# Appendix: Coulomb attraction of the muons in $e^+e^-\to\mu^+\mu^-$

## The tree-level result

We set $\hbar=c=1$ and $\alpha=e^2/4\pi$. A positron of energy $E$ strikes a free electron of mass $m$ at rest, so the squared centre-of-mass energy is $s=2m(E+m)$. In the centre-of-mass frame each muon, of mass $M$, has speed $\beta=\sqrt{1-4M^2/s}$, and the threshold lies at $E_{\rm th}=2M^2/m-m$. The initial particles are unpolarised, final spins are summed, and $m$ is dropped from the amplitude and the flux factor, on the premise $m^2\ll s$.

With momenta $p,p'$ for $e^-,e^+$ and $q,q'$ for $\mu^-,\mu^+$, the one-photon amplitude is, up to a phase,

$$\mathcal A=\frac{e^2}{s}\,[\bar v(p')\gamma^\nu u(p)]\,[\bar u(q)\gamma_\nu v(q')].\tag{1}$$

The spin traces give

$$\overline{|\mathcal A|^2}=\frac{8e^4}{s^2}\left[(p\cdot q)(p'\cdot q')+(p\cdot q')(p'\cdot q)+M^2\,p\cdot p'\right].$$

Let $\theta$ be the centre-of-mass angle between $e^-$ and $\mu^-$. Multiplication by the flux and phase-space factor $\beta/64\pi^2s$ yields

$$\frac{d\sigma_0}{d\Omega}=\frac{\alpha^2\beta}{4s}\left[1+\cos^2\theta+(1-\beta^2)\sin^2\theta\right],\qquad \sigma_0=\frac{4\pi\alpha^2}{3s}\,\frac{\beta(3-\beta^2)}{2}.\tag{2}$$

For $\beta\to1$, $\sigma_0$ tends to 86.85 nb divided by $s$ in GeV². Near threshold it becomes $2\pi\alpha^2\beta/s$.

## Where the plane-wave assumption enters

The spinors $\bar u(q)$ and $v(q')$ in Eq. (1) describe plane waves: the muons are assumed not to interact once created. We drop this assumption for $\beta\ll1$, letting the pair obey the Schrödinger equation with reduced mass $M/2$, relative momentum $k=M\beta$ and potential $V=-\alpha/r$. Photon emission, muon decay and all loop effects other than this Coulomb exchange are excluded by premise.

At leading order in $\beta$ the muon current is spatial and equals $2M\chi^\dagger\boldsymbol\sigma\chi'$, where $\chi,\chi'$ are two-component spinors and $\boldsymbol\sigma$ the Pauli matrices. It is independent of the relative momentum, so the pair is created at zero separation. Summing this constant amplitude over the momentum components of the final state multiplies it by the conjugate wave function at the origin. By time reversal, that factor equals the value $\psi(0)$ of the scattering solution with outgoing spherical waves and an incident wave of unit amplitude. Hence

$$\sigma=S\,\sigma_0,\qquad S=|\psi(0)|^2,\tag{3}$$

and plane waves correspond to $S=1$.

## The first correction

We regulate the potential as $V=-\alpha e^{-\lambda r}/r$ and define

$$\eta=\frac{M\alpha}{2k}=\frac{\alpha}{2\beta}.$$

One iteration of $(\nabla^2+k^2)\psi=MV\psi$ with the outgoing Green function $-e^{ikr}/4\pi r$ gives

$$\psi(0)=1+\frac{M\alpha}{4\pi}\int d^3r\,\frac{e^{(ik-\lambda)r}}{r^2}\,e^{i\mathbf k\cdot\mathbf r}=1+2\eta\int_0^\infty dr\,e^{(ik-\lambda)r}\,\frac{\sin kr}{r}.$$

The radial integral leads to

$$\psi(0)=1+\eta\arctan\frac{2k}{\lambda}+\frac{i\eta}{2}\ln\left(1+\frac{4k^2}{\lambda^2}\right).$$

The imaginary term diverges as $\lambda\to0$, but at first order it is a phase and cancels from $|\psi(0)|^2=1+2\eta\arctan(2k/\lambda)$. Removing the regulator leaves

$$\sigma\simeq\sigma_0\left(1+\frac{\pi\alpha}{2\beta}\right).\tag{4}$$

The attraction thus raises the cross section, and the expansion parameter is $\alpha/\beta$. With the threshold form of $\sigma_0$, the added cross section is $\pi^2\alpha^3/s$, in which the phase-space factor $\beta$ has cancelled.

## The remainder of the Coulomb series

The higher orders follow from the unscreened equation $(\nabla^2+k^2+2\eta k/r)\psi=0$. With $z$ along $\mathbf k$, substituting $\psi=\psi(0)\,e^{ikz}f(\xi)$ and $\xi=k(r-z)$ gives

$$\xi f''+(1-i\xi)f'+\eta f=0.$$

The regular solution with $f(0)=1$ is the confluent hypergeometric function ${}_1F_1(i\eta;1;i\xi)$. For $\xi\to\infty$ its modulus tends to $e^{-\pi\eta/2}/|\Gamma(1-i\eta)|$. Unit incident amplitude requires $|\psi(0)|$ to be the reciprocal of this limit. Using $|\Gamma(1-i\eta)|^2=\pi\eta/\sinh\pi\eta$, we obtain the Sommerfeld factor

$$S=\frac{X}{1-e^{-X}}=1+\frac X2+\frac{X^2}{12}+\dots,\qquad X=2\pi\eta=\frac{\pi\alpha}{\beta}.\tag{5}$$

The linear term reproduces Eq. (4), and the quadratic term is $X/6$ times the linear one. Equation (4) therefore applies for $\pi\alpha\ll\beta\ll1$. For $\beta\to0$, Eq. (5) gives $S\to\pi\alpha/\beta$, so the cross section tends to the finite value $\pi^2\alpha^3/2M^2$, whereas $\sigma_0$ vanishes.

## Size for 45 GeV positrons on carbon

The carbon target is modelled as six free electrons at rest per atom, and the positrons lose no energy before annihilating. The muon mass is an assumed parameter, $M$ = 105.66 MeV. By convention, $S$, derived at leading order in $\beta$, multiplies the full $\sigma_0$ of Eq. (2).

The threshold is then 43.694 GeV. At $E$ = 45 GeV, $\sqrt s$ is 214.5 MeV, $\beta^2$ is 0.0290 and $X$ is 0.135, so both expansion parameters are below unity. The table compares this energy with two closer to threshold; cross sections are per electron.

| $E$ (GeV) | $\beta$ | $\sigma_0$ (nb) | $\pi\alpha/2\beta$ (%) | $S-1$ (%) | $S\sigma_0$ (nb) |
|---|---|---|---|---|---|
| 43.75 | 0.0356 | 104 | 32.2 | 35.6 | 141 |
| 44 | 0.0833 | 241 | 13.8 | 14.4 | 276 |
| 45 | 0.170 | 478 | 6.73 | 6.88 | 511 |

Since $\beta^2=(E-E_{\rm th})/(E+m)$, the parameter $X$ reaches unity at 23 MeV above threshold. At threshold itself the cross section tends to 66.9 nb.

The plot below shows the cross section per electron against $E-E_{\rm th}$ for $M$ = 105.66 MeV, with plane waves, with the first correction of Eq. (4) and with the full factor $S$ of Eq. (5). Well above the energy at which $X=1$, Eq. (4) follows $S\sigma_0$ closely. Below that energy the curves separate: $\sigma_0$ falls towards zero, $S\sigma_0$ levels off at $\pi^2\alpha^3/2M^2$, and Eq. (4), now outside its range of validity, tends to half that value.

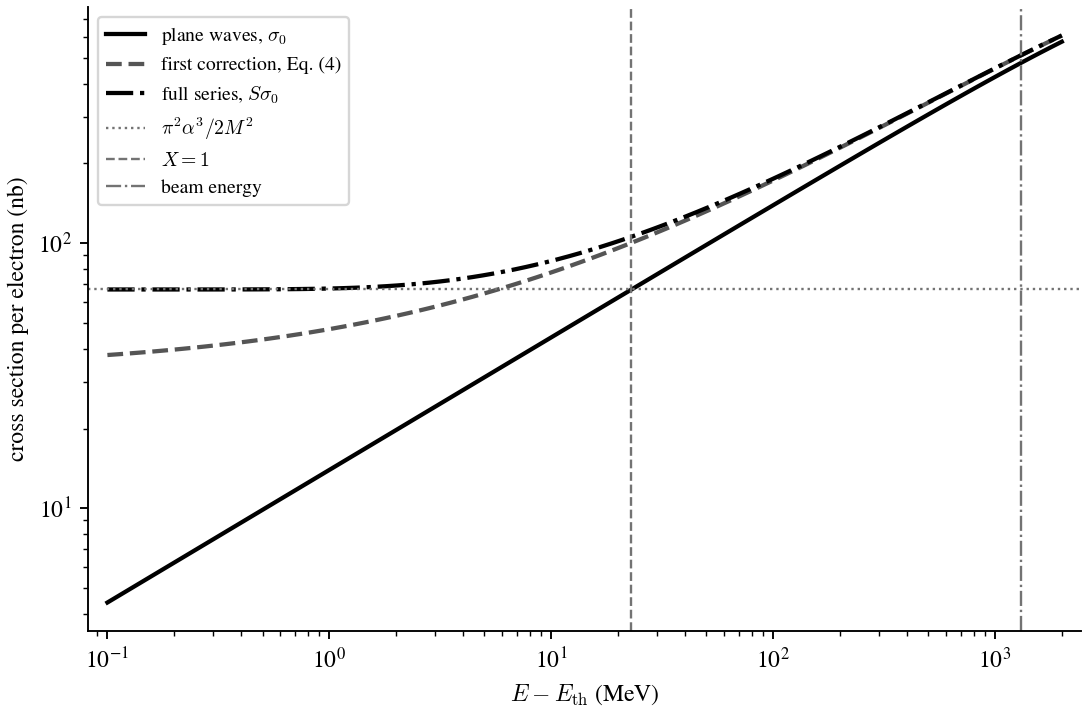

The 45 GeV beam lies 1.31 GeV above threshold. There the first Coulomb correction adds 6.73 %, or 32.2 nb per electron, and all higher terms of Eq. (5) together add a further 0.15 % of $\sigma_0$. The model's cross section per carbon atom rises from 2.87 μb with plane-wave muons to 3.06 μb with their attraction included.